Minimum bisazide loading for gelation of a rubber resist in air

A bisazide joins two rubber chains when both of its nitrenes bind rubber. The crosslink concentration therefore starts as the square of the dose, and a film below a minimum loading does not gel at any dose. The model below has two azide sites per bisazide and two chain lengths.

Premises and symbols

- c is the initial bisazide concentration and ρ the rubber mass concentration, both uniform.
- The dose E (energy per area) is uniform through the film. Each azide photolyses independently with probability 1 − exp(−kE).
- Every nitrene has reacted before crosslinks are counted. It binds rubber with probability p, independently of its partner.
- Crosslink ends land at random on the rubber mass. The film holds very many chains, and finite clusters contain no loops.
- Gelation is the point where the mass-weighted mean cluster mass diverges.

Step 1: oxygen lowers p

A nitrene binds rubber at rate r_b, is lost without oxygen at rate r_l, and is lost to oxygen at rate r_o. Oxygen is replenished, so r_o stays constant, and its products do not link chains. The binding probability is

p = r_b/(r_b + r_l + r_o) = p₀/(1 + q),

with p₀ = r_b/(r_b + r_l) and q = r_o/(r_b + r_l).

The assumed values p₀ = 0.6 and q = 0.5 give p = 0.400 in air.

Step 2: two azide sites

Each site is intact, bound to rubber, or lost. Starting from intact, the three probabilities are

intact: exp(−kE)
bound: p[1 − exp(−kE)]
lost: (1 − p)[1 − exp(−kE)]

A crosslink needs both sites bound. Independence multiplies the two probabilities, so the crosslink concentration is

X = c p² [1 − exp(−kE)]².

For kE → 0 this becomes X ≈ c p² k² E², the quadratic onset. Doubling the dose from E to 2E multiplies X by [1 + exp(−kE)]², which tends to 4 at low dose. With an assumed k = 0.02 cm²/mJ, going from 1 to 2 mJ/cm² multiplies X by 3.92.

Step 3: two chain lengths

Let chains of molar mass M₁ and M₂ have mass fractions w₁ and w₂, with w₁ + w₂ = 1. Each crosslink has two ends, so there are g = 2X/ρ moles of ends per unit mass of rubber. A chain of type i carries gMᵢ ends on average. Because ends land at random, this is also the mean number of further ends on a chain already reached through one end.

The chain at the far side of a crosslink is of type j with probability wⱼ. Let Sᵢ be the mean molar mass of a chain of type i plus everything reached onward from it:

S₁ = M₁ + gM₁(w₁S₁ + w₂S₂)
S₂ = M₂ + gM₂(w₁S₁ + w₂S₂)

Multiply the first line by w₁ and the second by w₂, then add. With S = w₁S₁ + w₂S₂ and Mw = w₁M₁ + w₂M₂,

S = Mw/(1 − gMw).

S diverges at gMw = 1, that is, at X = ρ/(2Mw).

Step 4: minimum loading and gel dose

At any finite dose X is less than c p². Reaching the gel point therefore requires

c > c_min = ρ/(2p²Mw).

When this holds, setting X = ρ/(2Mw) gives the gel dose

E_gel = −(1/k) ln[1 − √(c_min/c)].

Since c_min varies as 1/p², oxygen raises it by the factor (1 + q)².

Numbers for the model film

Assumed rubber: ρ = 0.9 g/cm³, M₁ = 50000 g/mol, M₂ = 200000 g/mol and w₁ = 0.5. These give Mw = 1.25 × 10⁵ g/mol.

Without oxygen:
c_min = 10 mol/m³
E_gel at c = 40 mol/m³: 34.7 mJ/cm²

In air:
c_min = 22.5 mol/m³
E_gel at c = 40 mol/m³: 69.3 mJ/cm²

A loading of 15 mol/m³ lies between the two minima. Without oxygen it gels at 84.8 mJ/cm². In air it does not gel: even as E → ∞, S rises only to 3 times Mw. More dose cannot replace the missing bisazide.

Step 4 is plotted as the loading that just gels at dose E, c = c_min/[1 − exp(−kE)]², for the model rubber with k = 0.02 cm²/mJ and p₀ = 0.6 held fixed, and with q = 0.5 in air and q = 0 without oxygen. A film gels above its curve, and each curve levels off at its own c_min as the dose grows. The line at 15 mol/m³ crosses the curve without oxygen but stays below the one in air.

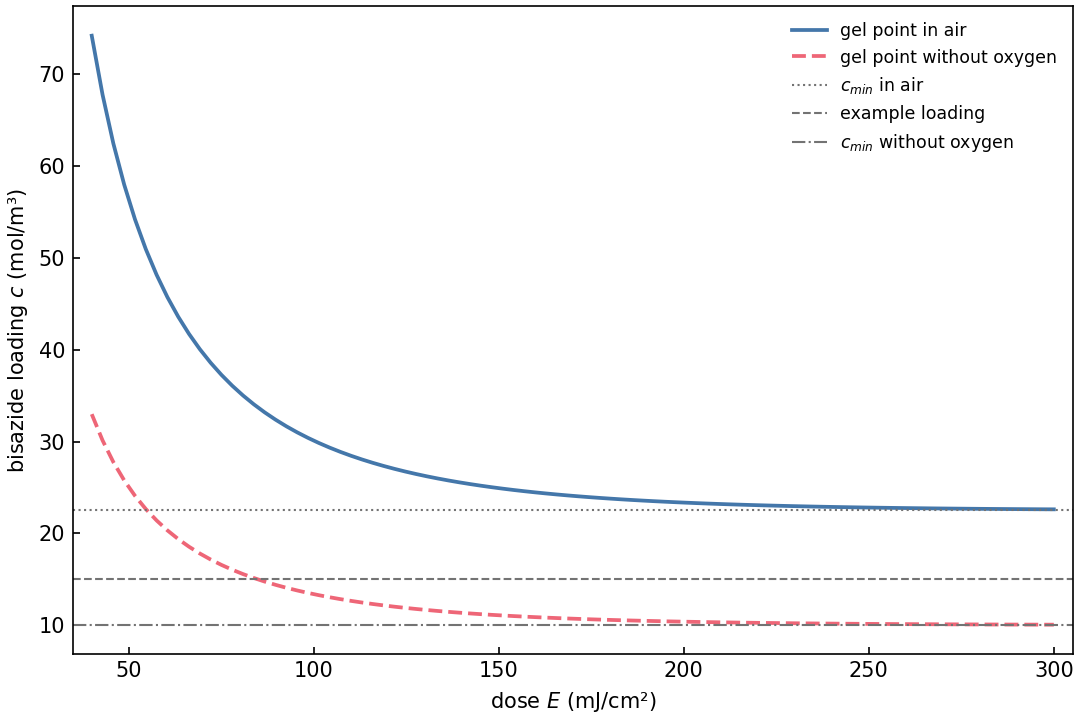

Comparison with the general statement

For any number of chain lengths, the equations of step 3 become Sᵢ = Mᵢ + gMᵢS. Their mass-weighted sum is again S = Mw + gMwS, now with Mw = Σ wᵢMᵢ. The condition c > ρ/(2p²Mw) is thus the same for two lengths as for a general distribution, under the premises above.

The second chain length shows which average enters. The number average, Mn = 1/(w₁/M₁ + w₂/M₂), is 80000 g/mol here. Using it in place of Mw would overstate c_min by the factor Mw/Mn = 1.56.